\section*{Poisson yield as the limit of random defect placement}

A wafer carries $N\ge 2$ dies of equal area $A$, and $n\ge 1$ defects lie on these dies. Three premises define the model.
\begin{enumerate}
\item Each defect is a point and belongs to one die. It is a killer defect: a die that holds at least one is lost, and a die that holds none is good.
\item Placement is uniform: a given defect lands on a given die with probability $1/N$.
\item Placement is independent: the positions of the $n$ defects are mutually independent.
\end{enumerate}
The count $n$ is fixed unless a problem says otherwise. Let $K_i$ be the number of defects on die $i$ and $G$ the number of good dies. The yield of one wafer is the random fraction $G/N$, and the expected yield is $Y=\mathrm{E}[G]/N$. The defect density $D$ refers to the total die area $NA$, and the Poisson yield $Y_P$ is defined from it:
\begin{equation}\label{eq:def}
D=\frac{n}{NA},\qquad \lambda=AD=\frac{n}{N},\qquad Y_P=e^{-\lambda}.
\end{equation}

In short form the argument runs: ``Place the defects at random. A die escapes with probability $(1-1/N)^n$, so this is the expected yield. For large $N$ it becomes, with a small error, the Poisson yield $e^{-AD}$, where $D$ is the defect density.'' Each note below stands beside one phrase of this argument and supplies the step behind it.

\subsection*{Problem 1. Beside ``at random''}

Find the distribution of $K_i$, its mean, and the probability that die $i$ is good. Why is that probability not $1-\lambda$?

\paragraph{Solution.}
Seen from die $i$, each defect is a trial with two outcomes: it hits with probability $1/N$ or misses with probability $1-1/N$. Uniformity supplies these two numbers, and independence allows them to be multiplied. A specified set of $k$ defects hits while the other $n-k$ miss with probability $N^{-k}(1-1/N)^{n-k}$. There are $\binom{n}{k}$ such sets, and the corresponding events exclude one another, so
\begin{equation}\label{eq:binom}
P(K_i=k)=\binom{n}{k}\frac{1}{N^k}\left(1-\frac1N\right)^{n-k},\qquad k=0,\dots,n.
\end{equation}
Each of the $n$ trials contributes $1/N$ to the mean, which gives $\mathrm{E}[K_i]=\lambda$. By the first premise the die is good when $k=0$:
\begin{equation}\label{eq:zero}
P(K_i=0)=\left(1-\frac1N\right)^n .
\end{equation}

The expression $1-\lambda$ charges one die to every defect. A defect that falls on a die already hit, however, causes no further loss. Counting the first defect on each lost die separately from the surplus ones gives, for every placement,
\begin{equation}\label{eq:surplus}
N-G=n-\sum_{i=1}^{N}\max(K_i-1,\,0).
\end{equation}
Hence $G\ge N-n$, and $1-\lambda$ is a lower bound on the yield, reached when no two defects share a die. The quantity $\lambda$ is a mean count per die; it is not the probability of losing a die, and it may exceed 1.

\subsection*{Problem 2. Beside ``so this is the expected yield''}

Equation~\eqref{eq:zero} concerns one die, whereas yield concerns the wafer. Connect the two, and decide whether the dies fail independently.

\paragraph{Solution.}
Let $I_i$ equal 1 if die $i$ is good and 0 otherwise. Then $G=\sum_i I_i$ and $\mathrm{E}[I_i]=P(K_i=0)$. The expectation of a finite sum is the sum of the expectations, whatever the dependence among the terms. All $N$ terms are equal, so
\begin{equation}\label{eq:Y}
Y=\frac1N\sum_{i=1}^{N}\mathrm{E}[I_i]=\left(1-\frac1N\right)^n .
\end{equation}

This step made no use of independence between dies, and the dies are in fact dependent. Two different dies are both good when every defect misses both. One defect does so with probability $1-2/N$, so $\mathrm{E}[I_iI_j]=(1-2/N)^n$ for $i\ne j$. The covariance of the two indicators is
\begin{equation}\label{eq:cov}
C=\left(1-\frac2N\right)^n-\left(1-\frac1N\right)^{2n}
=Y^2\left[\left(1-\frac{1}{(N-1)^2}\right)^n-1\right].
\end{equation}
The second form uses $N(N-2)=(N-1)^2-1$ and shows that $C<0$. If one die is known to be good, all $n$ defects lie on the remaining $N-1$ dies, and each of those is more likely to be hit. Independent defects thus give negatively correlated dies when the total count is fixed.

For a check by enumeration take $N=3$ and $n=2$. Of the 9 equally likely placements, 3 put both defects on one die and leave two good dies, and 6 leave one good die. Then $\mathrm{E}[G]=4/3$ and $Y=4/9=(2/3)^2$, in agreement with \eqref{eq:Y}.

\subsection*{Problem 3. Beside ``for large $N$''}

State what is held fixed as $N$ grows. Find the limit of the yield and of the whole distribution \eqref{eq:binom}.

\paragraph{Solution.}
Let $n$ and $N$ grow together through integers with the ratio $\lambda=n/N$ fixed. The series $\ln(1-x)=-\sum_{j\ge1}x^j/j$ converges for $|x|<1$, and therefore for $x=1/N$. It gives
\begin{equation}\label{eq:log}
\ln Y=n\ln\left(1-\frac1N\right)
=-\lambda-\frac{\lambda}{2N}-\frac{\lambda}{3N^2}-\cdots .
\end{equation}
The terms after the first form a convergent power series in $1/N$ with no constant term, so their sum tends to zero. Since the exponential function is continuous,
\begin{equation}\label{eq:limit}
\lim_{N\to\infty}\left(1-\frac1N\right)^{\lambda N}=e^{-\lambda}=e^{-AD}.
\end{equation}

For a fixed $k\ge1$ write $n(n-1)\cdots(n-k+1)=n^k\prod_{j=0}^{k-1}(1-j/n)$. Equation~\eqref{eq:binom} becomes
\begin{equation}\label{eq:pois}
P(K_i=k)=\frac{\lambda^k}{k!}\,Y\left(1-\frac1N\right)^{-k}\prod_{j=0}^{k-1}\left(1-\frac jn\right)
\;\longrightarrow\;\frac{\lambda^k e^{-\lambda}}{k!},
\end{equation}
because the factors after $Y$ are finite in number and each tends to 1. The limit is the Poisson distribution of mean $\lambda$, and $Y_P$ is its term for $k=0$.

At fixed die area, this limit describes a wafer that grows while its defect density stays the same. Dividing a given wafer into ever smaller dies is a different limit: there $n$ stays fixed, $\lambda$ tends to 0, and $Y$ tends to 1.

\subsection*{Problem 4. Beside ``with a small error''}

Define the relative error of the exponential form as $\varepsilon=(Y_P-Y)/Y$. Find its sign, bounds valid at finite $N$, and its leading term. Bound the absolute error as well.

\paragraph{Solution.}
Let $\delta=\ln(Y_P/Y)$, so that $\varepsilon=e^{\delta}-1$. The first term of \eqref{eq:log} cancels against $\ln Y_P$ and leaves
\begin{equation}\label{eq:delta}
\delta=n\sum_{j=2}^{\infty}\frac{1}{jN^j}=\frac{n}{2N^2}+\frac{n}{3N^3}+\cdots .
\end{equation}
Every term is positive. Thus $Y_P>Y$: at fixed count the exponential form overestimates the expected yield.

Keeping the first term gives a lower bound on $\delta$. Replacing each $1/j$ by $1/2$ gives an upper bound, in which the geometric series sums to $\sum_{j\ge2}N^{-j}=1/[N(N-1)]$. Therefore
\begin{equation}\label{eq:dbound}
\frac{n}{2N^2}<\delta<\frac{n}{2N(N-1)} .
\end{equation}
Since $e^\delta-1$ increases with $\delta$ and exceeds $\delta$ for $\delta>0$,
\begin{equation}\label{eq:ebound}
\frac{n}{2N^2}<\varepsilon<\exp\left[\frac{n}{2N(N-1)}\right]-1 .
\end{equation}
Inserting \eqref{eq:delta} into $\varepsilon=\delta+\delta^2/2+\cdots$ at fixed $\lambda$ yields
\begin{equation}\label{eq:eps}
\varepsilon=\frac{\lambda}{2N}+\left(\frac{\lambda}{3}+\frac{\lambda^2}{8}\right)\frac{1}{N^2}+O(N^{-3}).
\end{equation}
The leading relative error is $\lambda/(2N)=n/(2N^2)$.

By \eqref{eq:ebound}, the quantity that must be small is $n/N^2$. A small $\lambda$ is not required, since at any fixed $\lambda$ the error vanishes as $N$ grows. A large $N$ is not sufficient by itself, since the choice $n=N^2$ gives $\varepsilon>1/2$ for every $N$.

The number of dies $N$ is varied continuously in the figure, which compares the exact error $\varepsilon$ with its leading term $\lambda/(2N)$ while $\lambda$ is held at 0.2, 1 and 5. Each exact curve lies above its leading term, most visibly for few dies and large $\lambda$. As $N$ grows the two merge and the error falls as $1/N$, even with several defects per die.

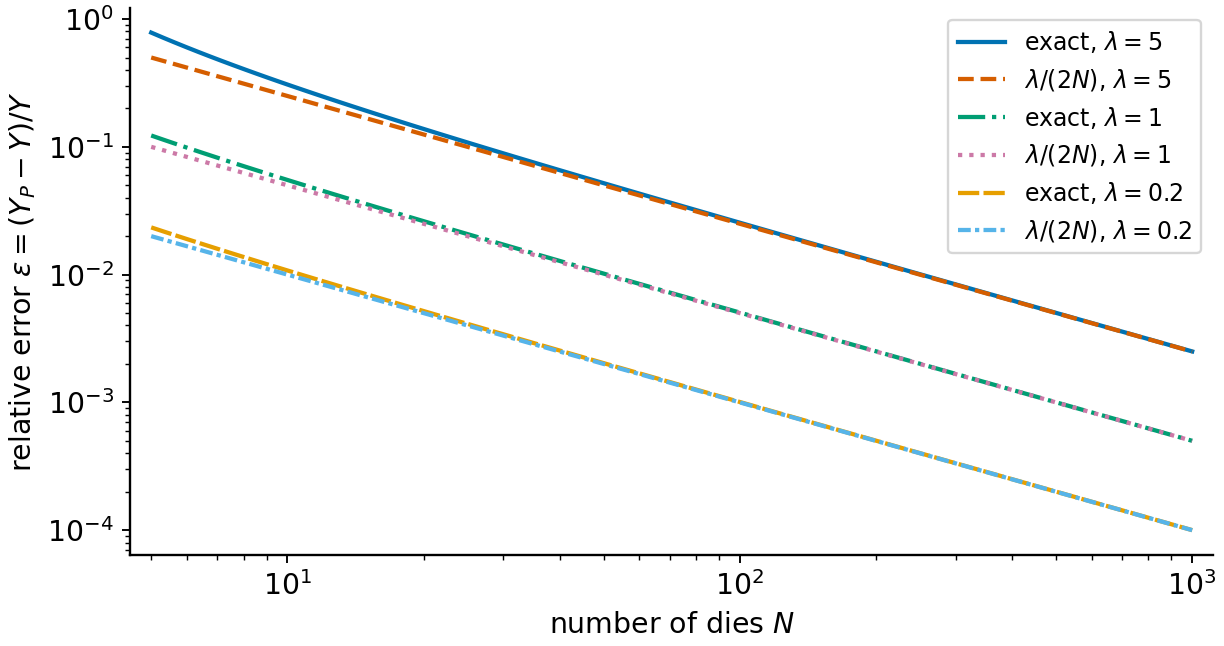

For the absolute error write $Y_P-Y=e^{-\lambda}(1-e^{-\delta})$ and use $1-e^{-\delta}<\delta$ with \eqref{eq:dbound}:
\begin{equation}\label{eq:abs}
0<Y_P-Y<\frac{\lambda e^{-\lambda}}{2(N-1)}\le\frac{1}{2e\,(N-1)} .
\end{equation}
The last step holds because $\lambda e^{-\lambda}$, whose derivative is $(1-\lambda)e^{-\lambda}$, has its maximum $1/e$ at $\lambda=1$. This final bound does not contain $n$. For large $N$, a large relative error can therefore occur just where both yields are themselves small.

\subsection*{Problem 5. Beside ``the Poisson yield''}

Replace the fixed count by a random count $M$ that has a Poisson distribution of mean $n$. Given $M$, keep the three premises. Find the expected yield and the joint distribution of the counts $K_i$ at finite $N$.

\paragraph{Solution.}
Now $D=n/(NA)$ is the mean density over an ensemble of wafers. The exponential series gives, for any real $z$,
\begin{equation}\label{eq:gen}
\mathrm{E}[z^M]=\sum_{m=0}^{\infty}e^{-n}\frac{n^m}{m!}\,z^m=e^{n(z-1)} .
\end{equation}
For wafers with $M=m$ the expected yield is $(1-1/N)^m$ by \eqref{eq:Y}, and this also covers $m=0$. Setting $z=1-1/N$ averages over the counts:
\begin{equation}\label{eq:mix}
\mathrm{E}\left[\left(1-\frac1N\right)^M\right]=e^{-n/N}=Y_P .
\end{equation}
No limit has been taken.

For the joint distribution choose counts $k_1,\dots,k_N$ with sum $m$. Of the $N^m$ equally likely placements of $m$ defects, $m!/(k_1!\cdots k_N!)$ produce these counts. Hence
\begin{equation}\label{eq:joint}
P(k_1,\dots,k_N)=e^{-n}\frac{n^m}{m!}\,\frac{m!}{k_1!\cdots k_N!}\,\frac{1}{N^m}
=\prod_{i=1}^{N}\frac{\lambda^{k_i}e^{-\lambda}}{k_i!} .
\end{equation}
The probability factorises, so in this ensemble the dies carry independent Poisson counts, and the covariance found in Problem 2 is gone.

The two yield formulas thus answer two questions. Equation~\eqref{eq:Y} applies to a wafer whose defects have been counted, and $Y_P$ applies to wafers whose counts are Poisson distributed about the same mean. The error $\varepsilon$ is the relative difference between these two answers.

\subsection*{Problem 6. Beside ``expected''}

Find the variance of the number of good dies in both ensembles. Do the variances per die approach each other as the yields do?

\paragraph{Solution.}
The variance of $G=\sum_i I_i$ consists of $N$ variances of single indicators and $N(N-1)$ covariances of ordered pairs. Since $I_i^2=I_i$, each indicator has variance $Y(1-Y)$. At fixed count, therefore,
\begin{equation}\label{eq:V}
V=NY(1-Y)+N(N-1)\,C .
\end{equation}
With a Poisson count the indicators are independent by \eqref{eq:joint}, so $G$ is binomial and has variance
\begin{equation}\label{eq:VP}
V_P=Ne^{-\lambda}\left(1-e^{-\lambda}\right).
\end{equation}

At fixed $\lambda$ the square bracket in \eqref{eq:cov} is $-\lambda/N+O(N^{-2})$. A single covariance vanishes in the limit, but each die has $N-1$ partners, and $(N-1)C$ tends to $-\lambda e^{-2\lambda}$. It follows that
\begin{equation}\label{eq:Vlim}
\frac VN\longrightarrow e^{-\lambda}\left(1-e^{-\lambda}\right)-\lambda e^{-2\lambda}
=e^{-2\lambda}\left(e^{\lambda}-1-\lambda\right).
\end{equation}
This limit is positive and lies below $V_P/N$ by $\lambda e^{-2\lambda}$. The yields converge to each other, but the variances per die do not.

The law of total variance identifies the difference. It splits $V_P$ into the mean of the variance at fixed count, which comes from placement, and the variance of the conditional mean $N(1-1/N)^M$, which comes from the count. Equation~\eqref{eq:gen} with $z=(1-1/N)^2$ gives the second component:
\begin{equation}\label{eq:Vcount}
V_{\mathrm{count}}=N^2e^{-2\lambda}\left(e^{\lambda/N}-1\right),\qquad
\frac{V_{\mathrm{count}}}{N}\longrightarrow\lambda e^{-2\lambda}.
\end{equation}
In the limit, the difference is the variance component that fixing the count removes.

\subsection*{Problem 7. Beside ``the defect density''}

Suppose that $n_w$ defects are placed independently and uniformly over the whole wafer, of area $S>NA$, so that some may miss every die. Which density belongs in the exponent?

\paragraph{Solution.}
A defect now hits a given die with probability $A/S$. The arguments of Problems 1 and 2 give the expected yield
\begin{equation}\label{eq:Yw}
Y_w=\left(1-\frac AS\right)^{n_w},\qquad D_w=\frac{n_w}{S}.
\end{equation}
The same result follows from \eqref{eq:Y}. The dies cover a fraction $f=NA/S$ of the wafer, so the number $m$ of defects on dies is binomial with $n_w$ trials and probability $f$. By the binomial theorem,
\begin{equation}\label{eq:thin}
\sum_{m=0}^{n_w}\binom{n_w}{m}f^m(1-f)^{n_w-m}\left(1-\frac1N\right)^m
=\left(1-\frac fN\right)^{n_w}=Y_w .
\end{equation}

The series and bounds of Problem 4 need $N>1$ but not an integer $N$. They carry over with $S/A$ in place of $N$ and $n_w$ in place of $n$. The exponential form is then $e^{-AD_w}$, with leading relative error $n_wA^2/(2S^2)$. The count must be divided by the area over which it was taken: dividing the whole-wafer count by $NA$ overstates the density by the factor $1/f$.

\subsection*{Problem 8. A silicon carbide wafer}

A SiC wafer of diameter 150 mm carries 300 power MOSFET dies and has 60 micropipes. As a model, assume that each micropipe is a point killer defect, that the micropipes are placed independently and uniformly, and that no other cause of loss acts. Assume square dies of side 7 mm. All results below belong to this model.

(a) With all the micropipes on the dies, find the expected yield, its exponential form and the error of that form. (b) Find how the micropipes are shared among the dies. (c) Find the standard deviation of the number of good dies. (d) Find the yield if the count refers instead to the whole wafer.

\paragraph{Solution.}
(a) The die area is 0.49 cm$^2$, and \eqref{eq:def} gives a density of 0.408 cm$^{-2}$ and a mean of 0.2 micropipes per die. The assumed die area cancels in $AD=n/N$, so it does not affect the yields in this part.

Equation~\eqref{eq:Y} gives an expected yield of 81.846\%, or 245.54 good dies. The exponential form gives 81.873\%, or 245.62 good dies. It is too high by 0.082 dies, less than a tenth of one die.

The relative error is 0.03341\%. The leading term $n/(2N^2)$, which is also the lower bound in \eqref{eq:ebound}, is 0.03333\%, and the upper bound is 0.03345\%. The error lies between them, as required.

(b) The expected number of dies holding $k$ micropipes is $N\,P(K_i=k)$. The fixed-count column below uses \eqref{eq:binom}, and the Poisson column uses the limit in \eqref{eq:pois}.
\begin{center}
\begin{tabular}{ccc}
\hline
$k$ & fixed count & Poisson \\
\hline
0 & 245.54 & 245.62 \\
1 & 49.27 & 49.12 \\
2 & 4.86 & 4.91 \\
3 & 0.31 & 0.33 \\
\hline
\end{tabular}
\end{center}
On average 54.46 dies are lost. By \eqref{eq:surplus}, the remaining 5.54 micropipes are surplus ones on dies already hit. They raise the expected number of good dies above the minimum $N-n$, which is 240.

(c) Equation~\eqref{eq:V} gives a standard deviation of 2.06 good dies for wafers that each have 60 micropipes on their dies. If that number is instead the mean of a Poisson count, \eqref{eq:VP} gives 6.67 dies, more than three times as much. Of the variance $V_P$, equal to 44.5, the count component \eqref{eq:Vcount} supplies 40.2. The two ensembles, whose means differ by less than a tenth of a die, thus differ by several dies in their scatter.

(d) The wafer area is 176.7 cm$^2$, of which the assumed dies cover 83.2\%. With 60 micropipes on the whole wafer, $D_w$ is 0.340 cm$^{-2}$. Equation~\eqref{eq:Yw} gives an expected yield of 84.654\%, against 84.673\% from $e^{-AD_w}$. The relative error is 0.02311\%, and its leading term is 0.02307\%.

The expected number of good dies is now 253.96. For this model wafer, changing the area to which the count refers moves the prediction by 8.42 dies, whereas replacing $(1-1/N)^n$ by $e^{-AD}$ moves it by 0.082 dies.